# Plan: finding a transistor's saturation current by adding strips

**Goal.** Find the current that a long n-channel MOS transistor approaches at large drain voltage $V_D$, to within about 0.05 µA. The gate voltage is fixed and the source is at 0 V. The input is a long-channel model with constant mobility at 300 K.

**Principle.** In the figure, current is area: the grey box shows how much area makes 1 µA. For a given $V_D$, the current is the area under the black curve from 0 to $V_D$, with both colours counted. The program must add this area in strips, so it needs two settings: the strip width $h$ and the voltage at which to stop.

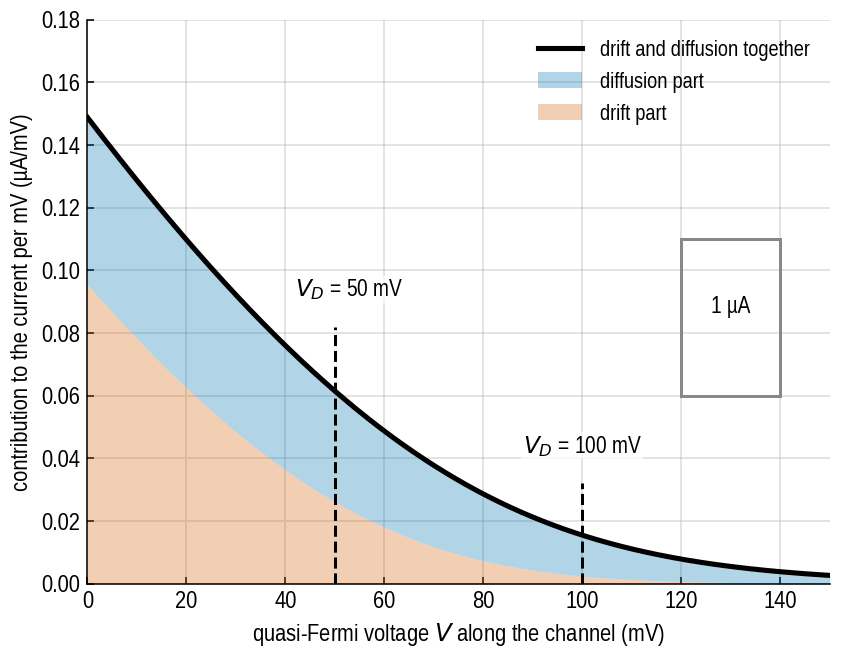

**Trial run by hand.** Take $h = 50$ mV and stop at the right edge, 150 mV. Use two rules.

- *Trapezoid:* join the curve's points at 0, 50, 100 and 150 mV by straight lines. The area is about 7.6 µA.
- *Midpoint:* read the curve at 25, 75 and 125 mV, add the three heights and multiply by 50 mV. You should get about 7.0 µA.

Lay a ruler across any strip to see why they differ. The black curve sags below every chord, so the trapezoids give too much. It also lies above every tangent, so the midpoint rule gives too little. The true area is trapped between the two results, and we know this without knowing the answer.

The midpoint error is about half the trapezoid error and has the opposite sign. Counting the midpoint result twice therefore cancels most of both:

$$\frac{2(7.0)+7.6}{3}\approx 7.2\ \text{µA}.$$

This is Simpson's rule.

**Setting 1: strip width.** For a smooth curve, halving $h$ cuts both errors to about a quarter. The gap of 0.6 µA should shrink to about 0.15 µA at 25 mV and 0.04 µA at 12.5 mV. Run all three widths. If the gap does not shrink this way, look for a mistake in the program.

**Setting 2: stopping voltage.** Narrower strips cannot recover area that lies beyond the right edge. Out there electrons are sparse, and the curve falls nearly exponentially, by a factor $e$ every $kT/e \approx 26$ mV. The missing area is then the height at the edge times 26 mV. Read that height: the product is about 0.07 µA, already more than the gap expected at 12.5 mV. So the tail must be added. Far into it the model no longer describes the real electron motion, but very little of the area lies there.

**Run to make.** Use $h = 12.5$ mV up to 150 mV, apply both rules, combine them two to one, and add the tail. Then repeat with the stop at 100 mV and its own tail estimate. If the total drops noticeably, the curve was not yet exponential at 100 mV, and the later stop is the one to keep.